# Self-limited cycles and the contrast of a ZnO–MgO laminate

A laminate loses composition contrast when its atomic levels fill at random times. If every column of the film grows by independent Poisson events at unit rate, and the composition varies sinusoidally with a period of $P$ mean monolayers, the composition amplitude in level $j$ is multiplied by

$$
C_j^{(0)}=\left(1+\frac{4\pi^2}{P^2}\right)^{-j/2}.
$$

This page examines the word "Poisson". A Poisson column can gain two or more units during one deposition cycle. A self-limited column gains at most one. Imposing that limit raises the contrast, and the first correction is proportional to the growth per cycle.

## Model and conventions

The film is a set of columns on a flat substrate, all empty at time zero. Each column is a stack of units, and a unit is either ZnO or MgO. Both kinds count as one monolayer in height. The unit at height $j$ belongs to level $j$.

Time $t$ is measured in mean monolayers: when $t$ advances by 1, the mean film height grows by one monolayer. The Mg fraction offered at time $t$ is

$$
x(t)=x_0+A\cos(\omega t+\alpha),\qquad \omega=\frac{2\pi}{P},
$$

so a unit deposited at time $t$ is MgO with probability $x(t)$. The angle $\alpha$ sets where in the period the deposition starts.

Four further premises hold throughout:

- The growth rate is the same for ZnO and MgO.
- Columns do not influence each other.
- Units stay where they were deposited.
- Deposition continues until level $j$ is filled in all columns, and the columns are so many that the lateral mean equals the expectation value.

Let $T_j$ be the time at which a column fills level $j$. The mean Mg fraction of that level is

$$
\bar x_j=x_0+A\,\mathrm{Re}\left[e^{i\alpha}\left\langle e^{i\omega T_j}\right\rangle\right].
$$

As $\alpha$ is varied, $\bar x_j$ swings about $x_0$ with amplitude $A\,\lvert\langle e^{i\omega T_j}\rangle\rvert$. The contrast factor is therefore $C_j=\lvert\langle e^{i\omega T_j}\rangle\rvert$.

## Where the assumption enters

The time $T_j$ is a sum of $j$ waiting times, one for each unit. If the waits are independent and equally distributed, the average factorises:

$$
\left\langle e^{i\omega T_j}\right\rangle=\varphi^{\,j},
$$

where $\varphi$ is the average of $e^{i\omega s}$ over a single wait $s$.

The Poisson assumption enters here, as the choice of the waiting-time density $e^{-s}$. It gives

$$
\varphi_0=\int_0^\infty e^{-s}e^{i\omega s}\,ds=\frac{1}{1-i\omega},
\qquad
\lvert\varphi_0\rvert=(1+\omega^2)^{-1/2}.
$$

Raising the modulus to the power $j$ reproduces $C_j^{(0)}$.

The density $e^{-s}$ is largest at $s=0$, so a second unit may follow the first without delay. Let $g$ be the growth per cycle in monolayers, so that one cycle lasts a time $g$. The Poisson probability of two or more units in one cycle is

$$
1-(1+g)e^{-g}=\frac{g^2}{2}+O(g^3).
$$

One mean monolayer takes $1/g$ cycles. The expected number of cycles with such multiple events per monolayer is therefore $g/2$ to leading order. This points to a correction of first order in $g$.

## Dropping the assumption

Now let each cycle add one unit to a column with probability $g$ and none with probability $1-g$, independently of earlier cycles. Here $0<g\le 1$. The mean growth per cycle is still $g$, so the time scale is unchanged. A unit added in cycle $n$ is assigned the time $t=gn$.

The wait for the next unit is $n$ cycles with probability $g(1-g)^{n-1}$, where $n=1,2,\dots$ Summing the geometric series gives

$$
\varphi_g=\sum_{n=1}^{\infty}g(1-g)^{n-1}e^{i\omega gn}
=\frac{g\,e^{i\omega g}}{1-(1-g)e^{i\omega g}}.
$$

The reciprocal is simpler:

$$
\frac{1}{\varphi_g}=1+\frac{e^{-i\omega g}-1}{g}.
$$

### The first correction

Expand the exponential at fixed $\omega$ for small $g$:

$$
\frac{1}{\varphi_g}=1-i\omega-\frac{g\omega^2}{2}+O(g^2).
$$

The first two terms are $1/\varphi_0$. Taking the logarithm gives

$$
\ln\varphi_g=\ln\varphi_0+\frac{g\omega^2}{2(1-i\omega)}+O(g^2)
=\ln\varphi_0+\frac{g\omega^2(1+i\omega)}{2(1+\omega^2)}+O(g^2).
$$

The real part changes the contrast. For $j$ levels,

$$
\boxed{\,C_j^{(g)}\simeq C_j^{(0)}\,e^{\delta_j}\simeq C_j^{(0)}(1+\delta_j),
\qquad
\delta_j=\frac{j\,g\,\omega^2}{2(1+\omega^2)}\,}
$$

Both forms are correct to first order in $g$ at fixed $j$ and $\omega$. The correction is positive: the Poisson formula overstates the loss.

The imaginary part changes the phase of the composition wave. Level $j$ acquires an additional phase $\omega\delta_j$ to the same order, with the time assignment stated above.

### Why the sign is positive

The mean wait is 1 in both models, but the variances differ. The Poisson wait has variance 1. The number of cycles in a self-limited wait has variance $(1-g)/g^2$, and multiplication by the squared cycle time $g^2$ gives

$$
\sigma_g^2=1-g.
$$

To order $\omega^2$, the logarithm of the contrast is $-j\omega^2\sigma_g^2/2$. Lowering the variance from 1 to $1-g$ therefore raises this logarithm by $jg\omega^2/2$. This is $\delta_j$ to the same order in $\omega$.

### The full expression as a check

The squared modulus of the denominator of $\varphi_g$ is

$$
\left\lvert1-(1-g)e^{i\omega g}\right\rvert^2
=g^2+4(1-g)\sin^2\frac{\omega g}{2}.
$$

The contrast factor for any $0<g\le1$ is therefore

$$
C_j^{(g)}=\left[1+\frac{4(1-g)}{g^2}\sin^2\frac{\omega g}{2}\right]^{-j/2}.
$$

Two limits test it. As $g\to0$, the sine can be replaced by its argument and the Poisson formula returns. At $g=1$, every column gains one unit in every cycle, all columns fill level $j$ together, and $C_j^{(1)}=1$.

The sign of the correction also holds beyond first order. Since $\sin^2y\le y^2$, the second term in the bracket is at most $(1-g)\omega^2$, which is smaller than $\omega^2$. Hence $C_j^{(g)}>C_j^{(0)}$ for every $j\ge1$ and $0<g\le1$.

## Size in the ZnO–MgO laminate

Take a period of 30 monolayers and look at level 20. The growth per cycle is an assumed model parameter, $g=$ 0.25, the same for both oxides. One composition period then takes 120 cycles. The results below belong to this model laminate.

1. The angular frequency is $\omega=$ 0.209 per monolayer.
2. The Poisson formula gives a contrast factor of 0.651.
3. The first correction is $\delta_j=$ 0.105, a relative increase of 10.5 %.
4. The corrected factor $C_j^{(0)}(1+\delta_j)$ is 0.719.
5. The full self-limited expression gives 0.724, which is 11.1 % above the Poisson value.

For an offered Mg fraction with mean 0.5 and amplitude 0.5, the amplitude left in this level is 0.325 in the Poisson model and 0.362 in the self-limited model. The additional phase is 0.0220 rad to first order.

The correction depends on the assumed growth per cycle. The next table repeats the calculation with two further assumed values of $g$, at the same period and level.

| Growth per cycle $g$ | Full contrast factor | Full ratio to Poisson | First-order ratio $1+\delta_j$ |
|---|---|---|---|
| 0.1 | 0.679 | 1.043 | 1.042 |
| 0.25 | 0.724 | 1.111 | 1.105 |
| 0.5 | 0.805 | 1.237 | 1.210 |

In all three rows the first-order ratio lies below the full ratio. The linear correction thus recovers part of the missing contrast without overshooting it.

Growth per cycle $g$ is the horizontal axis of the plot, which shows the contrast factor of level 20 for a period of 30 monolayers. The full expression and the first-order correction both start from the Poisson value at small $g$ and separate as $g$ grows. At $g=1$ the full contrast factor reaches 1, while the linear correction stops at 0.925.

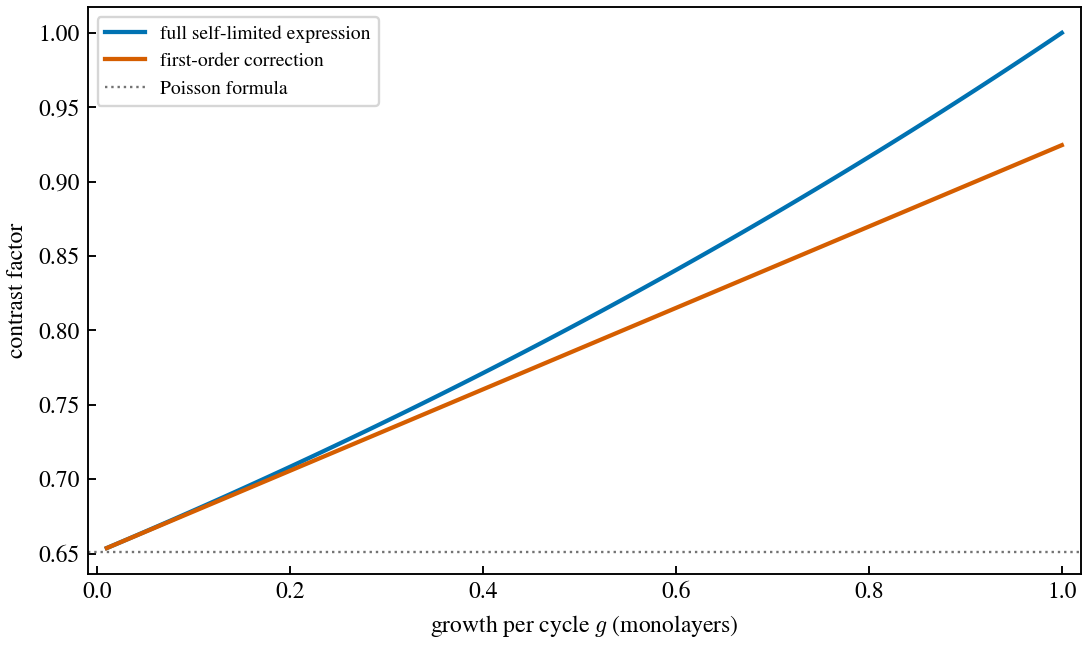

## What changes when planning a stack

**Usable depth.** Suppose a stack needs a contrast factor above one half. Setting $C_j=1/2$ in the Poisson formula gives

$$
j_{1/2}^{(0)}=\frac{2\ln2}{\ln(1+\omega^2)}.
$$

The first level below one half is level 33. With self-limited cycles at $g=$ 0.25, the bracket of the full expression replaces $1+\omega^2$, and the first level below one half is level 43.

**Equivalent period.** The full expression has the Poisson form if the period is replaced by

$$
P_{\mathrm{eq}}=\frac{\pi g}{\sqrt{1-g}\,\sin(\pi g/P)}\qquad(g<1,\ P>1).
$$

For small $\pi g/P$ this becomes $P/\sqrt{1-g}$. The self-limited laminate with a period of 30 monolayers keeps the same contrast, level by level, as a Poisson laminate with a period of 34.6 monolayers.

**Choice of formula.** Calculate $\delta_j$ first. It grows in proportion to the level number, so a correction that is small near the substrate accumulates upward. If $\delta_j$ exceeds the relative error allowed for the contrast, use the full expression with the growth per cycle of the process.